## Worked problem: optimal influence function and mesh force error

**Problem.** A periodic cube of edge $L$ = 3 nm and volume $V$ holds an assumed 900 water molecules of SPC/E type, with assumed charges $q_\mathrm{H}$ = 0.42 $e$ and $q_\mathrm{O}=-2q_\mathrm{H}$. Treat all $N$ = 2700 site positions as independent and uniform. The reciprocal Ewald force, with splitting parameter $\alpha$ = 3 nm⁻¹, is computed on $M^3$ mesh points ($M$ odd, spacing $h=L/M$) by Fourier differentiation. B-splines of order $P$ = 5 assign charges and interpolate forces. Find the optimal influence function, the rms force error for $M$ = 25 and 45, and its scaling with $h$.

**Solution.** In units of $q_1q_2/4\pi\varepsilon_0$, the reference force on charge 1 is $V^{-1}\sum_{\mathbf k}\mathbf R(\mathbf k)e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}$, where $\mathbf k\in(2\pi/L)\mathbb Z^3$ and

$$\mathbf R(\mathbf k)=-i\mathbf k\,\frac{4\pi}{k^2}e^{-k^2/4\alpha^2},\qquad \mathbf R(0)=0.$$

The spline, a convolution of $P$ boxes of width $h$, has the normalised transform

$$U(\mathbf k)=\prod_{\mu=x,y,z}\left[\frac{\sin(k_\mu h/2)}{k_\mu h/2}\right]^P.$$

Sampling couples each $\mathbf k$ in the zone $|k_\mu|<\pi/h$ to its aliases $\mathbf k_{\mathbf m}=\mathbf k+2\pi\mathbf m/h$, $\mathbf m\in\mathbb Z^3$; a subscript $\mathbf m$ means evaluation there. Assignment, multiplication by a real, even influence function $G(\mathbf k)$ and by $\mathbf D=-i\mathbf k$, and interpolation give

$$\mathbf F=\frac1V\sum_{\mathbf k\in\text{zone}}\mathbf D\,G\sum_{\mathbf m,\mathbf m'}U_{\mathbf m}U_{\mathbf m'}\,e^{i\mathbf k_{\mathbf m}\cdot\mathbf r_1-i\mathbf k_{\mathbf m'}\cdot\mathbf r_2}.$$

*Minimisation.* Let $\delta\mathbf F$ be the mesh force minus the reference force, and $Q=V^{-1}\iint|\delta\mathbf F|^2\,d^3r_1\,d^3r_2$. With $S=\sum_{\mathbf m}U_{\mathbf m}^2$, Parseval's theorem gives

$$Q=\frac1V\sum_{\mathbf k\in\text{zone}}\Big[|\mathbf D|^2S^2G^2-2G\,\mathbf D\cdot\sum_{\mathbf m}U_{\mathbf m}^2\mathbf R_{\mathbf m}^*+\sum_{\mathbf m}|\mathbf R_{\mathbf m}|^2\Big].$$

The mode $\mathbf k=0$ exerts no mesh force. Minimising every other quadratic yields the Hockney–Eastwood function

$$G_\text{opt}(\mathbf k)=\frac{\mathbf D\cdot\sum_{\mathbf m}U_{\mathbf m}^2\mathbf R_{\mathbf m}^*}{|\mathbf D|^2\big[\sum_{\mathbf m}U_{\mathbf m}^2\big]^2}.\tag{1}$$

*Many charges.* The self-force vanishes because $\mathbf DG$ is odd. Since $\delta\mathbf F$ averages to zero over the source position, independent sources add in quadrature, each with mean square $Q/V$:

$$\Delta F=\left[\frac{Q}{NV}\sum_{i\ne j}\Big(\frac{q_iq_j}{4\pi\varepsilon_0}\Big)^2\right]^{1/2}\simeq\frac{\sum_iq_i^2}{4\pi\varepsilon_0}\sqrt{\frac{Q}{NV}}.\tag{2}$$

The added terms $i=j$ form a fraction $3/(2N)$ of the completed sum.

*Evaluation.* Insert (1) into $Q$. We drop terms containing $\mathbf R_{\mathbf m}$ with $\mathbf m\ne0$, whose Gaussian factors are at most $e^{-\pi^2/(2\alpha^2h^2)}$, or 2.9 × 10⁻¹⁷ on the coarser mesh. Since $\sin^2(k_\mu h/2)$ is the same for all aliases,

$$Q_\text{opt}=\frac{16\pi^2}{V}\sum_{\mathbf k\in\text{zone},\,\mathbf k\ne0}\frac{e^{-k^2/2\alpha^2}}{k^2}\Big[1-\prod_\mu w(k_\mu)\Big],$$

$$w(\kappa)=\Big[1+\sum_{m\ne0}\Big(\frac{\kappa h}{\kappa h+2\pi m}\Big)^{2P}\Big]^{-2}.$$

Writing $e^{-k^2/2\alpha^2}/k^2$ as an integral of $e^{-tk^2}$ factorises the sum:

$$Q_\text{opt}=\frac{16\pi^2}{V}\int_{1/(2\alpha^2)}^\infty\Big[\Big(\sum_\kappa e^{-t\kappa^2}\Big)^3-\Big(\sum_\kappa w(\kappa)e^{-t\kappa^2}\Big)^3\Big]dt,\tag{3}$$

where $\kappa$ runs over the $M$ values of one component.

*Scaling.* For $\alpha h\to0$, $1-\prod_\mu w\simeq4\zeta(2P)\sum_\mu(k_\mu h/2\pi)^{2P}$, and $\sum_\mu k_\mu^{2P}$ has angular mean $3k^{2P}/(2P+1)$. For $\alpha L\gg1$, replacing $V^{-1}\sum_{\mathbf k}$ by $\int d^3k/(2\pi)^3$ leaves a Gaussian moment:

$$Q_\text{opt}\simeq48\sqrt{2\pi}\,\zeta(2P)\frac{(2P-1)!!}{2P+1}\,\alpha\Big(\frac{\alpha h}{2\pi}\Big)^{2P}.\tag{4}$$

Thus $\Delta F\propto(\alpha h)^P$ at fixed $\alpha$ in this limit.

*Numbers.* Here $\sum_iq_i^2$ = 953 $e^2$, so $\sum_iq_i^2/4\pi\varepsilon_0$ = 1.37 × 10⁶ meV nm, and $NV$ = 72900 nm³. Equation (2) gives the errors of the independent-site model:

| $M$ | $h$ (nm) | $Q_\text{opt}$ from (3) (nm⁻¹) | $\Delta F$ from (3) (meV/nm) | $\Delta F$ from (4) (meV/nm) |
|---|---|---|---|---|
| 25 | 0.120 | 4.51 × 10⁻⁸ | 1.08 | 0.553 |
| 45 | 0.0667 | 5.31 × 10⁻¹¹ | 0.0370 | 0.0292 |

The limiting law (4) underestimates the error on both meshes, less so on the finer one. Refinement therefore reduces $\Delta F$ by a factor of 29.1, more than the 18.9 that $h^P$ scaling predicts.

The comparison of (3) with (4) extends to other meshes in the plot of $\Delta F$ against $M$, drawn as a continuous variable, at fixed $L$ = 3 nm, $\alpha$ = 3 nm⁻¹ and $P$ = 5. On logarithmic axes the limiting law is a straight line of slope $-P$. The error from (3) falls more steeply and approaches this line from above, exceeding it by a factor of 1.95 at $M$ = 25 but only 1.27 at $M$ = 45.

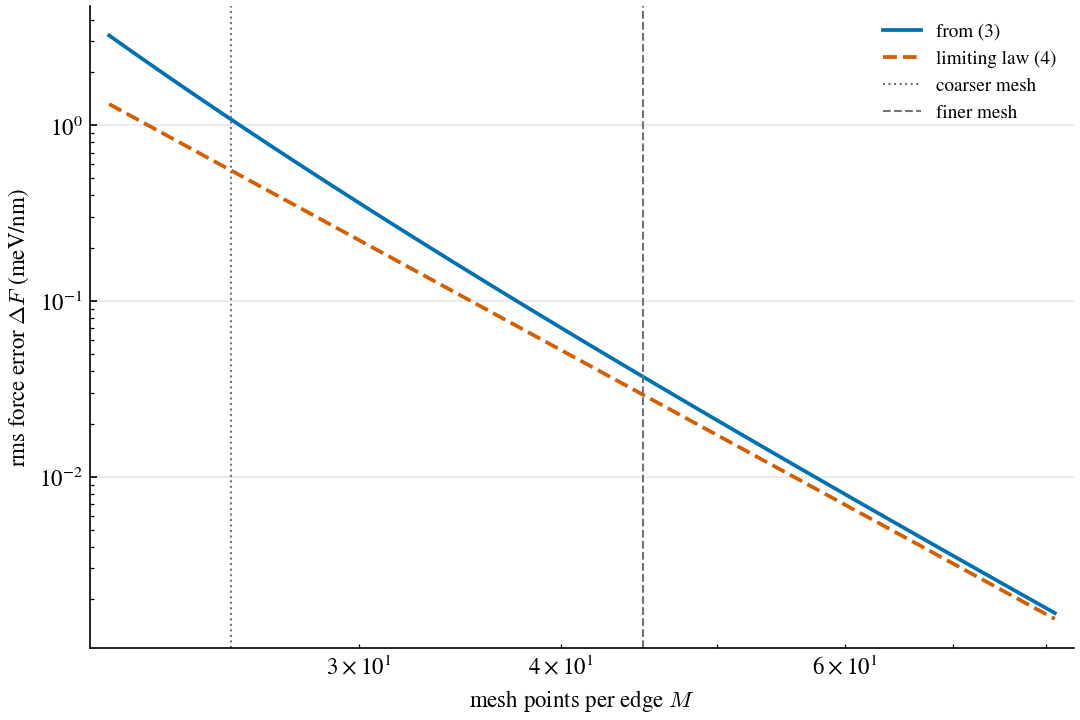

